\section*{Henry linewidth: limits and scaling}

\textbf{Premises.} One mode holds $I\gg1$ photons and has field $\sqrt I\,e^{i\phi}$. Spontaneous photons arrive as independent events at mean rate $R$, each adding a unit field at a uniformly random angle $\theta$ to the existing one. With modal gain $g$ and group velocity $v_g$, I write $G=v_g g$ for the net gain rate and $\gamma=v_g(\alpha_i+\alpha_m)$ for the loss rate, where $\alpha_i$ is internal loss and $\alpha_m$ mirror loss. Carriers move gain and index together. Between events
\begin{equation}
\frac{d\ln I}{dt}=G-\gamma,\qquad \frac{d\phi}{dt}=\frac{\alpha}{2}(G-\gamma),
\end{equation}
which defines $\alpha$, taken constant. I assume that an intensity excursion relaxes as $e^{-\Lambda t}$. I keep phase steps to order $I^{-1/2}$ and compute the spectrum of the phase factor $e^{i\phi}$ alone.

\section*{Phase steps and linewidth}

An event changes $I$ by $2\sqrt I\cos\theta$ and $\phi$ by $\sin\theta/\sqrt I$. As the intensity returns, the phase moves by $\alpha/2$ times the change of $\ln I$. A time $u$ after the event the total step is
\begin{equation}
\delta(u)=\frac{\sin\theta-\alpha\cos\theta\,(1-e^{-\Lambda u})}{\sqrt I}.
\end{equation}
Events before the observation interval also count, because their excursions are still relaxing. One that occurred a time $u$ before the start contributes $-\alpha\cos\theta\,e^{-\Lambda u}(1-e^{-\Lambda t})/\sqrt I$ during an interval $t$.

For independent events with small steps, the coherence $C(t)=|\langle e^{i[\phi(t)-\phi(0)]}\rangle|$ obeys $-\ln C=\tfrac12R\int\langle\delta^2\rangle\,du$. Adding both groups of events gives
\begin{equation}
-\ln C=\frac{R}{4I}\left[t+\alpha^2\left(t-\frac{1-e^{-\Lambda t}}{\Lambda}\right)\right].
\label{eq:coh}
\end{equation}
At $\Lambda t\gg1$ the decay rate is $1/t_c=R(1+\alpha^2)/(4I)$. An exponential $e^{-|t|/t_c}$ has a Lorentzian spectrum of full width at half maximum $1/(\pi t_c)$ in ordinary frequency, so for $\Lambda t_c\gg1$
\begin{equation}
\Delta\nu=\frac{R(1+\alpha^2)}{4\pi I}.
\label{eq:photon}
\end{equation}

Now I express this in terms of power. For a symmetric Fabry--Perot cavity of length $L$ and facet power reflectivity $r$, the round-trip condition gives $g=\alpha_i+\alpha_m$ with $\alpha_m=\ln(1/r)/L$. Photons leave through the two facets at rate $v_g\alpha_mI$, so the power per facet is $P_0=h\nu v_g\alpha_mI/2$. I take the spontaneous rate into the mode equal to the stimulated-emission rate per photon, and define $n_{sp}=R/G$. At $G=\gamma$,
\begin{equation}
\Delta\nu=\frac{v_g^2\,h\nu\,n_{sp}\,\alpha_m(\alpha_i+\alpha_m)(1+\alpha^2)}{8\pi P_0}.
\label{eq:henry}
\end{equation}

\section*{What dimensions fix}

The six quantities $\Delta\nu,P_0,h\nu,v_g,\alpha_m,\alpha_i$ contain three independent dimensions: energy, length and time. That leaves three groups, besides the pure numbers $n_{sp}$ and $\alpha$:
\begin{equation}
\frac{\Delta\nu}{v_g\alpha_m}=F\!\left(p,\frac{\alpha_i}{\alpha_m},n_{sp},\alpha\right),\qquad p=\frac{P_0}{h\nu v_g\alpha_m}=\frac I2 .
\end{equation}
Dimensions alone leave $F$ open. Equation \eqref{eq:henry} supplies
\begin{equation}
F=\frac{n_{sp}(1+\alpha_i/\alpha_m)(1+\alpha^2)}{8\pi p}.
\end{equation}
At fixed remaining parameters, the width scales as $v_g^2$, $h\nu$ and $1/P_0$. These are pure powers, without a crossover inside the formula.

\section*{Regimes, one parameter at a time}

\textbf{Coupling $\alpha$.} Let $\Delta\nu_0$ be the width at $\alpha=0$. For small $|\alpha|$ the leading correction to $\Delta\nu_0$ is $\alpha^2\Delta\nu_0$. For large $|\alpha|$ I write $\Delta\nu=\alpha^2\Delta\nu_0(1+1/\alpha^2)$. The crossover is $|\alpha|=1$, where direct and gain-mediated phase noise are equal.

\textbf{Length and internal loss.} At fixed $P_0$ and $r$,
\begin{equation}
\alpha_m(\alpha_i+\alpha_m)=\frac{\ln^2(1/r)}{L^2}\left(1+\frac{L}{L_\times}\right),\qquad L_\times=\frac{\ln(1/r)}{\alpha_i}.
\end{equation}
Short cavities follow $L^{-2}$ with relative correction $L/L_\times$. Long ones follow $L^{-1}$ with relative correction $L_\times/L$. At $L=L_\times$ the two losses are equal and the width is twice either asymptote. In $\alpha_i$ at fixed $\alpha_m$, the width starts at a constant, with relative correction $\alpha_i/\alpha_m$, and becomes linear beyond $\alpha_i=\alpha_m$.

\textbf{Reflectivity.} With $x=1-r\ll1$ at fixed $L$ and $P_0$,
\begin{equation}
\alpha_m(\alpha_i+\alpha_m)=\frac{\alpha_i x}{L}\left[1+x\left(\frac12+\frac1{\alpha_iL}\right)+\dots\right].
\end{equation}
For small $r$ the product tends to $\ln^2(1/r)/L^2$, with relative correction $\alpha_iL/\ln(1/r)$. The losses cross at $r_\times=e^{-\alpha_iL}$.

\textbf{Inversion.} If $q$ is the ratio of absorption to stimulated emission per photon, then $n_{sp}=1/(1-q)$ with $0\le q<1$. For small $q$ this is $1+q$ to first order; as $q\to1$ it diverges. At $q=1/2$ it is twice its minimum.

\textbf{Power.} Small phase steps require $I\gg1+\alpha^2$. The mean balance $(G-\gamma)I+R=0$ with fixed $n_{sp}$ gives
\begin{equation}
R=\frac{n_{sp}\gamma}{1+n_{sp}/I},
\end{equation}
so replacing $G$ by $\gamma$ also requires $I\gg n_{sp}$. The leading relative correction to $R$ is $-n_{sp}/I$. I do not read it as the full linewidth correction, since I dropped phase terms of order $1/I$. The corresponding power scales are $(1+\alpha^2)h\nu v_g\alpha_m/2$ and $n_{sp}h\nu v_g\alpha_m/2$.

\textbf{Relaxation rate.} For $\Lambda t\ll1$ the $\alpha^2$ bracket in \eqref{eq:coh} is $\alpha^2\Lambda t^2/2$; for $\Lambda t\gg1$ it is $\alpha^2(t-1/\Lambda)$. Gain-mediated noise catches up with direct noise at $t_\times=y/\Lambda$, where
\begin{equation}
\alpha^2\left(1-\frac{1-e^{-y}}{y}\right)=1 .
\end{equation}
The expression in parentheses rises from 0 to 1, so a crossing exists only for $|\alpha|>1$.

For the width itself I set $\epsilon=1/(\Lambda t_c)$ and $b=\alpha^2/(1+\alpha^2)$. Then
\begin{equation}
C=e^{b\epsilon}e^{-t/t_c}\exp(-b\epsilon e^{-\Lambda t}).
\end{equation}
Expanding the last factor subtracts a broad pedestal. With $s=2\pi t_c$ times the frequency offset, the spectrum near the line is proportional to $1/(1+s^2)-b\epsilon^2$. Half maximum lies at $s=1-b\epsilon^2$, hence
\begin{equation}
\Delta\nu\to\Delta\nu\,(1-b\epsilon^2).
\end{equation}
The relative intensity variance is $R/(I\Lambda)=4\epsilon/(1+\alpha^2)$, which must be small for the linearised steps to hold. The opposite regime, $\epsilon\gg1$, therefore requires $1+\alpha^2\gg4\epsilon$ in this model.

\section*{Numbers for the 980 nm laser}

I take a model strained InGaAs quantum-well laser at vacuum wavelength 980 nm with $\alpha=$ 2, length 0.5 mm and 10 mW per facet. Assumed parameters are group index 4, $r=$ 0.3, $\alpha_i=$ 5 cm$^{-1}$, $n_{sp}=$ 2 and $\Lambda=$ 10 ns$^{-1}$.

The mirror loss is 24.1 cm$^{-1}$ and the mode holds 547 thousand photons. Equation \eqref{eq:henry} gives
\begin{center}
$\Delta\nu=$ 317 kHz, against $\Delta\nu_0=$ 63.4 kHz.
\end{center}

The positions relative to the crossovers are:
\begin{itemize}
\item Coupling: $\alpha$ lies above 1, and gain relaxation supplies a fraction 0.800 of the width.
\item Length: $L_\times=$ 2.41 mm, so this cavity is on the short side, with relative correction 0.208 to the $L^{-2}$ law.
\item Reflectivity: $r_\times=$ 0.779, above the assumed $r$, so mirror loss dominates.
\item Power: the two scales are 91.5 nW and 36.6 nW, both below the operating power.
\item Time: $t_\times=$ 60.6 ps, while $t_c=$ 1.00 $\mu$s. The relaxation is complete long before coherence is lost, as \eqref{eq:photon} requires.
\end{itemize}

Doubling $P_0$ at fixed remaining parameters halves the width to 159 kHz. Doubling $L$ instead, at fixed $P_0$, gives 92.9 kHz: less than half, because mirror loss enters both factors of $\alpha_m(\alpha_i+\alpha_m)$.

The crossover in length from $L^{-2}$ to $L^{-1}$ is plotted here for this laser, with $P_0=$ 10 mW per facet, $r=$ 0.3, $\alpha_i=$ 5 cm$^{-1}$ and the remaining parameters held fixed. The width follows the short-cavity law on the left and the long-cavity law on the right. The two asymptotes cross at $L_\times=$ 2.41 mm, where the full width is twice their common value.

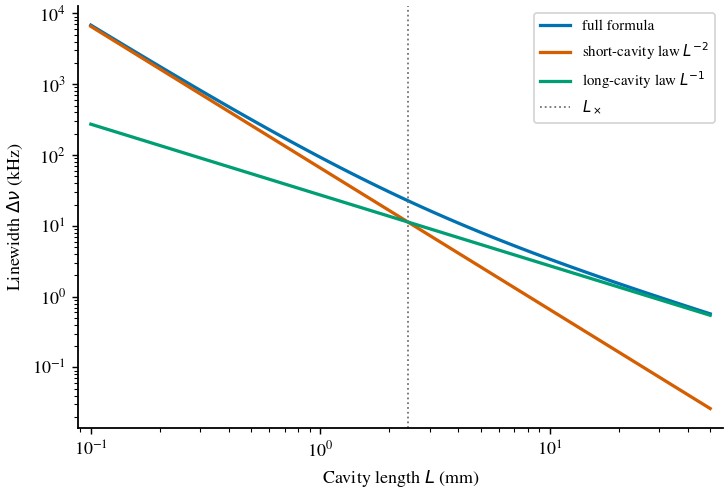

